# Trap density missed by the high–low capacitance method

The high–low method takes the interface-state density of a MOS capacitor from the difference between a quasi-static and a high-frequency capacitance. A state that follows the signal at both frequencies contributes to both capacitances and drops out of the difference. We derive the fraction of a continuum of states that remains in the difference, and the energy range in which the rest is lost.

## 1. Conventions and premises

Conventions:

- $q>0$ is the elementary charge, $k$ the Boltzmann constant, $T$ the temperature. Charges, capacitances and conductances are per unit area.
- $\psi$ is the surface potential relative to the bulk. Positive $\psi$ bends the bands down and attracts electrons.
- $\Delta=E_c-E_F$ is the distance of the Fermi level below the conduction-band edge **at the interface**, at the dc bias. $E_g$ is the band gap.
- $D_{it}$ counts states per unit area and unit energy, so $q^2D_{it}$ is a capacitance per unit area.
- Small signals vary as $e^{j\omega t}$. An admittance $Y=G+j\omega C$ is written $j\omega\tilde C$, with the complex capacitance $\tilde C=C-jG/\omega$.

Premises:

1. **Semiconductor.** It is n-type, with a uniform density $N_D$ of fully ionised donors and permittivity $\varepsilon_s$. Free electrons obey Boltzmann statistics and stay in equilibrium with the bulk at the signal frequency. Holes and series resistance are left out.
2. **Oxide.** It is loss-free, with known capacitance $C_{ox}$. Any charge in it is fixed, and $\psi$ is uniform along the interface.
3. **States.** They lie in the interface plane, hold zero or one electron each, and exchange electrons with the conduction band. The capture coefficient is $c_n=\sigma v_{th}$, with cross-section $\sigma$ and thermal velocity $v_{th}$. Each level $E$ keeps its distance from $E_c$ when $\psi$ changes. Degeneracy factors are absorbed in $E$.
4. **Continuum.** $D_{it}$ and $\sigma$ do not depend on energy, and $E_F$ lies many $kT$ from both band edges.
5. **Small signal.** $q|\delta\psi|\ll kT$, and the response is taken to first order.
6. **Two measurements.** Both use the same dc gate voltage, with the states in equilibrium at that bias. The low-frequency measurement is the limit $\omega\to0$. The other is made at angular frequency $\omega$.

By premise 1 the electron density at the interface is $n_s=N_De^{q\psi/kT}$. Its dc value is

$$n_0=N_c\,e^{-\Delta/kT},\tag{1}$$

with $N_c$ the effective density of states of the conduction band. By premise 6, $\Delta$ and $n_0$ are the same in both measurements.

## 2. Response of one level

Let $F(t)$ be the occupancy of a level at energy $E$. Empty states capture electrons, and filled states emit them at a rate $e_n$:

$$\frac{dF}{dt}=c_nn_s(1-F)-e_nF.\tag{2}$$

In equilibrium $F$ equals the Fermi function

$$f=\frac{1}{1+e^{(E-E_F)/kT}},$$

and the right side of (2) vanishes. This detailed balance fixes the emission rate:

$$e_n=c_nn_0\,\frac{1-f}{f}=c_nN_c\,e^{-(E_c-E)/kT}.\tag{3}$$

Since $E_c-E$ is fixed (premise 3), the signal does not modulate $e_n$. It acts through the electron density, $n_s=n_0(1+q\,\delta\psi/kT)$ to first order.

Put $F=f+\delta f$ in (2). The zeroth-order terms cancel by (3). The first-order terms are

$$\frac{d\,\delta f}{dt}=c_nn_0(1-f)\,\frac{q\,\delta\psi}{kT}-(c_nn_0+e_n)\,\delta f.$$

By (3), $c_nn_0+e_n=c_nn_0/f$. Define

$$\tau=\frac{1}{c_nn_0},\qquad x=\omega\tau.\tag{4}$$

The level then relaxes with the time constant $\tau f$. Levels well below $E_F$ have time constant close to $\tau$, the level at $E_F$ has $\tau/2$, and levels above $E_F$ are faster still.

Replace $d/dt$ by $j\omega$ and multiply by $\tau f$:

$$\delta f=\frac{f(1-f)}{1+jxf}\,\frac{q\,\delta\psi}{kT}.\tag{5}$$

## 3. Sum over the continuum

Each added electron changes the interface charge by $-q$, whether the state is a donor or an acceptor. Hence $\delta Q_{it}=-q\int D_{it}\,\delta f\,dE$. The complex capacitance of the states is

$$\tilde C_{it}=-\frac{\delta Q_{it}}{\delta\psi}=q^2\int D_{it}\,\frac{f(1-f)}{kT}\,\frac{dE}{1+jxf}.\tag{6}$$

By premise 4, $D_{it}$ leaves the integral and $x$ is the same for all levels. Change the variable from $E$ to $f$, using $df=-f(1-f)\,dE/kT$. The minus sign reverses the limits, and we let $f$ run from 0 to 1:

$$\tilde C_{it}=q^2D_{it}\int_0^1\frac{df}{1+jxf}.\tag{7}$$

The true limits are the values of $f$ at the band edges. Extending them adds two intervals, shorter than $e^{-\Delta/kT}$ and $e^{-(E_g-\Delta)/kT}$. The integrand has modulus at most 1. The change in $\tilde C_{it}/q^2D_{it}$ is therefore less than the sum of these two exponentials, which premise 4 makes small.

Write $\tilde C_{it}=C_p-jg$, where $g=G_p/\omega$ and $G_p$ is the parallel conductance of the states. Multiply numerator and denominator in (7) by $1-jxf$ and integrate each part:

$$C_p=q^2D_{it}\int_0^1\frac{df}{1+x^2f^2}=q^2D_{it}\,\frac{\arctan x}{x},\tag{8}$$

$$g=q^2D_{it}\int_0^1\frac{xf\,df}{1+x^2f^2}=q^2D_{it}\,\frac{\ln(1+x^2)}{2x}.\tag{9}$$

For $x\to0$, $C_p\to q^2D_{it}$ and $g\to0$. For $x\to\infty$, both tend to zero.

## 4. The capacitor

**Space charge.** At depth $z$ the potential $\phi$ obeys Poisson's equation,

$$\varepsilon_s\frac{d^2\phi}{dz^2}=qN_D\left(e^{q\phi/kT}-1\right).$$

Multiply by $d\phi/dz$ and integrate from the bulk, where potential and field vanish, to the surface. With $u=q\psi/kT$ and surface field $\mathcal E_s$,

$$\tfrac12\varepsilon_s\mathcal E_s^2=N_DkT\,(e^u-u-1).$$

Gauss's law gives the semiconductor charge, whose sign is opposite to that of $u$:

$$Q_s=-\operatorname{sgn}(u)\sqrt{2\varepsilon_sN_DkT\,(e^u-u-1)}.$$

Its capacitance, taken at the dc value $u=\ln(n_0/N_D)$, is

$$C_D=-\frac{dQ_s}{d\psi}=\sqrt{\frac{\varepsilon_sq^2N_D}{2kT}}\;\frac{|e^u-1|}{\sqrt{e^u-u-1}}.\tag{10}$$

By premise 1, $C_D$ is real and independent of frequency.

**Gate.** Charge neutrality gives the signal charge on the gate:

$$\delta Q_G=-\delta Q_s-\delta Q_{it}=(C_D+\tilde C_{it})\,\delta\psi.$$

The gate signal divides between semiconductor and oxide, $\delta V_G=\delta\psi+\delta Q_G/C_{ox}$. The measured complex capacitance $\tilde C_m=\delta Q_G/\delta V_G$ therefore obeys

$$\frac{1}{\tilde C_m}=\frac{1}{C_{ox}}+\frac{1}{C_s-jg},\qquad C_s=C_D+C_p.\tag{11}$$

The states are in parallel with the space charge, and the pair is in series with the oxide.

## 5. The extracted density

**Oxide correction.** Subtract $1/C_{ox}$ from the complex quantity $1/\tilde C_m$, invert, and take the real part. This uses both the measured capacitance and the measured conductance. By (11),

$$\operatorname{Re}\left(\frac{1}{\tilde C_m}-\frac{1}{C_{ox}}\right)^{-1}=C_s(\omega).$$

From (8), the two measurements give

$$C_s(0)=C_D+q^2D_{it},\qquad C_s(\omega)=C_D+q^2D_{it}\,\frac{\arctan\omega\tau}{\omega\tau}.$$

**Subtraction.** The high–low density is defined as

$$D_{HL}=\frac{C_s(0)-C_s(\omega)}{q^2}.$$

The bias is the same in both measurements, so $C_D$ cancels:

$$\boxed{D_{HL}=D_{it}\left[1-\frac{\arctan\omega\tau}{\omega\tau}\right]}\tag{12}$$

The missed density is $D_{it}-D_{HL}=C_p/q^2$, the part of the continuum that still responds at $\omega$. Equation (12) holds under premises 1–6 with the complex oxide correction.

**Several families.** Let families $i$ of states each satisfy premises 3 and 4, with their own densities $D_i$ and cross-sections $\sigma_i$. They see the same $\delta\psi$ and their charges add. Hence $C_p$ and $g$ are sums of terms (8) and (9), and

$$D_{HL}=\sum_iD_i\,R(\omega\tau_i),\qquad R(x)=1-\frac{\arctan x}{x}.\tag{13}$$

## 6. The recovered fraction

By (8), the recovered fraction has the integral form

$$R(x)=\int_0^1\frac{x^2f^2}{1+x^2f^2}\,df.\tag{14}$$

**Monotonicity.** The integrand lies between 0 and 1 and grows with $x$. So $R$ rises monotonically from 0 to 1, and $D_{HL}$ is a lower bound on the true density.

**Fast states.** For $w>0$ we have $w-w^2<w/(1+w)<w$. Put $w=x^2f^2$ and integrate:

$$\frac{x^2}{3}-\frac{x^4}{5}<R(x)<\frac{x^2}{3}.\tag{15}$$

For $\omega\tau\ll1$ this gives $D_{HL}\simeq D_{it}(\omega\tau)^2/3$. Such states are almost invisible: at $\omega\tau=1/10$, less than $1/300$ of them is counted.

**Slow states.** Since $\arctan x<\pi/2$, the missed fraction obeys $1-R<\pi/(2x)$, and it approaches this bound for large $x$. It thus falls as the first power of $1/\omega$.

**Thresholds.** Solving $R=1/2$ gives $x_{1/2}=$ 2.33. Solving $R=9/10$ gives $x_{9/10}=$ 15.0.

**Which levels are counted.** Return from $f$ to $E$ in (14). For small $x$ the weight per unit energy is $x^2f^3(1-f)/kT$. Its derivative with respect to $f$ is proportional to $f^2(3-4f)$, so it peaks at $f=3/4$. The remaining signal is therefore centred near $E=E_F-kT\ln3$, on the slower side of the Fermi level.

## 7. Oxide correction without the conductance

Suppose that the real capacitances $C_{LF}=\tilde C_m(0)$ and $C_{HF}=\operatorname{Re}\tilde C_m(\omega)$ are corrected and the conductance is discarded. This defines a second estimate:

$$q^2D'_{HL}=\left(\frac1{C_{LF}}-\frac1{C_{ox}}\right)^{-1}-\left(\frac1{C_{HF}}-\frac1{C_{ox}}\right)^{-1}.\tag{16}$$

The first term is $C_s(0)$, because $g=0$ in the quasi-static limit. For the second, rewrite (11) as $\tilde C_m=C_{ox}-C_{ox}^2/(C_{ox}+C_s-jg)$ and take the real part:

$$C_{HF}=C_{ox}-\frac{C_{ox}^2\,(C_{ox}+C_s)}{(C_{ox}+C_s)^2+g^2}.\tag{17}$$

Then

$$\left(\frac1{C_{HF}}-\frac1{C_{ox}}\right)^{-1}=\frac{C_{ox}^2}{C_{ox}-C_{HF}}-C_{ox}=C_s+\frac{g^2}{C_{ox}+C_s},$$

and so

$$D'_{HL}=D_{HL}-\frac{g^2}{q^2\,(C_{ox}+C_s)}.\tag{18}$$

Discarding the conductance lowers the extracted density further.

The extra loss is bounded. With $y=\omega\tau_if$, the quantities $C_p$, $g$ and $q^2D_{HL}$ are integrals of $1/(1+y^2)$, $y/(1+y^2)$ and $y^2/(1+y^2)$ with the same positive weight $q^2D_i\,df$, summed over families. The Cauchy–Schwarz inequality gives $g^2\le C_p\,q^2D_{HL}$. Inserting this in (18),

$$\frac{C_{ox}+C_D}{C_{ox}+C_D+C_p}\,D_{HL}\le D'_{HL}\le D_{HL}.\tag{19}$$

For one family with $x\ll1$, equation (9) gives $g\simeq q^2D_{it}\,x/2$, so

$$D'_{HL}\simeq D_{it}\,x^2\left[\frac13-\frac{q^2D_{it}}{4\,(C_{ox}+C_D+q^2D_{it})}\right].$$

Both estimates vanish as $(\omega\tau)^2$; the choice of correction changes the coefficient.

## 8. The blind range in energy

The gate bias sets $\Delta$, and with it $\tau$. From (1) and (4),

$$\omega\tau=\frac{\omega}{\sigma v_{th}N_c}\,e^{\Delta/kT}.\tag{20}$$

Half of a family is recovered when $\omega\tau=x_{1/2}$, that is, at

$$\Delta_{1/2}=kT\,\ln\frac{x_{1/2}\,\sigma v_{th}N_c}{\omega}.\tag{21}$$

Three consequences follow, for values of $\Delta$ that satisfy premise 4.

- For $\Delta<\Delta_{1/2}$, on the conduction-band side, more than half of the family is missed.
- A tenfold increase of $\omega$ moves $\Delta_{1/2}$ towards the band edge by $kT\ln10$. A tenfold increase of $\sigma$ moves it away from the edge by the same amount.
- Where $\omega\tau\ll1$, (15) and (20) give $D_{HL}\propto e^{2\Delta/kT}$. A flat density then appears to fall towards the band edge, by one decade per $\tfrac12kT\ln10$.

## 9. Numerical illustration: NO-annealed 4H-SiC

Take a model of an NO-annealed n-type 4H-SiC capacitor at $T=$ 300 K, with upper frequency $\omega/2\pi=$ 100 MHz. The annealed interface is represented by two flat families of states, one slow (s) and one fast (f). All parameters in the following table are assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Effective density of states $N_c$ | 2 × 10¹⁹ cm⁻³ |
| Thermal velocity $v_{th}$ | 2 × 10⁷ cm/s |
| Donor density $N_D$ | 10¹⁶ cm⁻³ |
| Relative permittivity $\varepsilon_s/\varepsilon_0$ | 10 |
| Oxide relative permittivity $\varepsilon_{ox}/\varepsilon_0$ | 4 |
| Oxide thickness $t_{ox}$ | 50 nm |
| Slow family: density $D_{\rm s}$ | 2 × 10¹¹ cm⁻² eV⁻¹ |
| Slow family: cross-section $\sigma_{\rm s}$ | 10⁻¹⁶ cm² |
| Fast family: density $D_{\rm f}$ | 8 × 10¹¹ cm⁻² eV⁻¹ |
| Fast family: cross-section $\sigma_{\rm f}$ | 10⁻¹³ cm² |

The total density is $D_{it}=D_{\rm s}+D_{\rm f}=$ 1.00 × 10¹² cm⁻² eV⁻¹, and $kT=$ 25.9 meV. The bias sweeps $\Delta$ from 0.20 to 0.40 eV. Flat band lies at $\Delta=kT\ln(N_c/N_D)=$ 0.196 eV, so the whole sweep is in depletion.

For the gap we use the compiled value $E_g=$ 3.26 eV (Deguchi 2016), taken to apply at this temperature. Over the sweep, $E_F$ stays at least 7.7 $kT$ below the conduction band and at least 111 $kT$ above the valence band, as premise 4 requires.

**Sweep.** Equations (13) and (20) give:

| $\Delta$ (eV) | $\omega\tau_{\rm f}$ | $R(\omega\tau_{\rm f})$ | $R(\omega\tau_{\rm s})$ | $D_{HL}/D_{it}$ |
|---|---|---|---|---|
| 0.20 | 0.0360 | 4.31 × 10⁻⁴ | 0.95711 | 0.192 |
| 0.25 | 0.249 | 0.0199 | 0.99370 | 0.215 |
| 0.30 | 1.72 | 0.393 | 0.99909 | 0.514 |
| 0.35 | 11.9 | 0.875 | 0.99987 | 0.900 |
| 0.40 | 82.4 | 0.981 | 0.99998 | 0.985 |

More than nine tenths of the slow family is recovered throughout. The fast family crosses half recovery at $\Delta_{1/2}=$ 0.308 eV, by (21). The extracted density changes by a factor of 5.1 over the sweep, although the true density is flat.

The sum over families (13), with $\omega\tau$ from (20), is plotted against $\Delta$ together with its two terms, all divided by $D_{it}$, at $T=$ 300 K and $\omega/2\pi=$ 100 MHz. The slow family contributes nearly its full share of 20 % at every bias, while the fast family drops out as $\Delta$ falls through $\Delta_{1/2}$. The extracted density therefore steps down from almost the true value to about that of the slow family alone as $E_F$ approaches the conduction band.

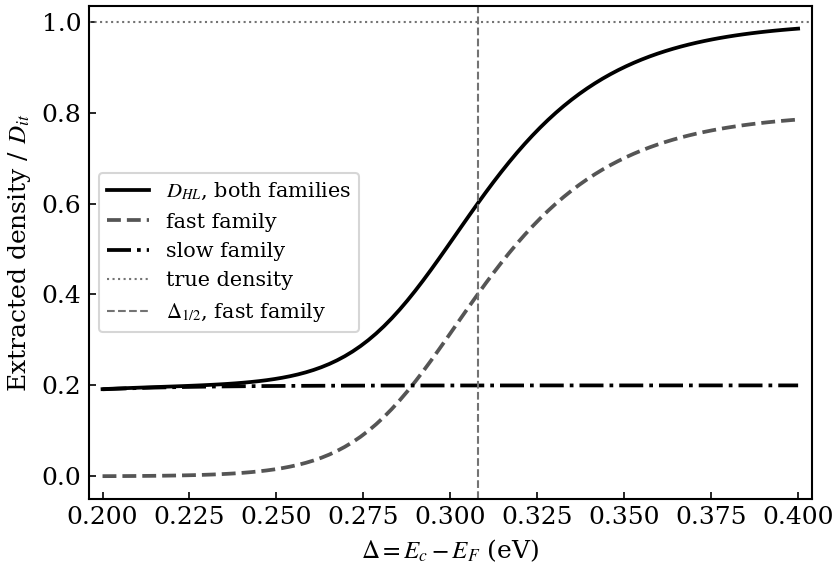

**One bias in detail.** At $\Delta=$ 0.25 eV, equation (1) gives $n_0=$ 1.26 × 10¹⁵ cm⁻³. The time constants are $\tau_{\rm f}=$ 0.396 ns and $\tau_{\rm s}=$ 396 ns. The capacitances are:

| Quantity | Source | Value (nF/cm²) |
|---|---|---|
| $C_{ox}$ | $\varepsilon_{ox}/t_{ox}$ | 70.8 |
| $C_D$ | (10) | 132 |
| $q^2D_{it}$ | (8), $\omega\to0$ | 160 |
| $C_p$ | (8), both families | 126 |
| $g$ | (9), both families | 16.2 |
| $C_{LF}$ | (11), $\omega\to0$ | 57.03 |
| $C_{HF}$ | (17) | 55.62 |

The complex oxide correction yields $D_{HL}=$ 2.15 × 10¹¹ cm⁻² eV⁻¹. Discarding the conductance yields $D'_{HL}=$ 2.10 × 10¹¹ cm⁻² eV⁻¹, by (18).

The fast family is recovered to 1.99 %, just under the bound $(\omega\tau_{\rm f})^2/3=$ 2.06 % of (15). Recovering nine tenths of it at this bias would require, within the model, a frequency $x_{9/10}/(2\pi\tau_{\rm f})=$ 6.0 GHz. At 100 MHz the method misses $C_p/q^2=$ 7.85 × 10¹¹ cm⁻² eV⁻¹, which is 79 % of the states in the model.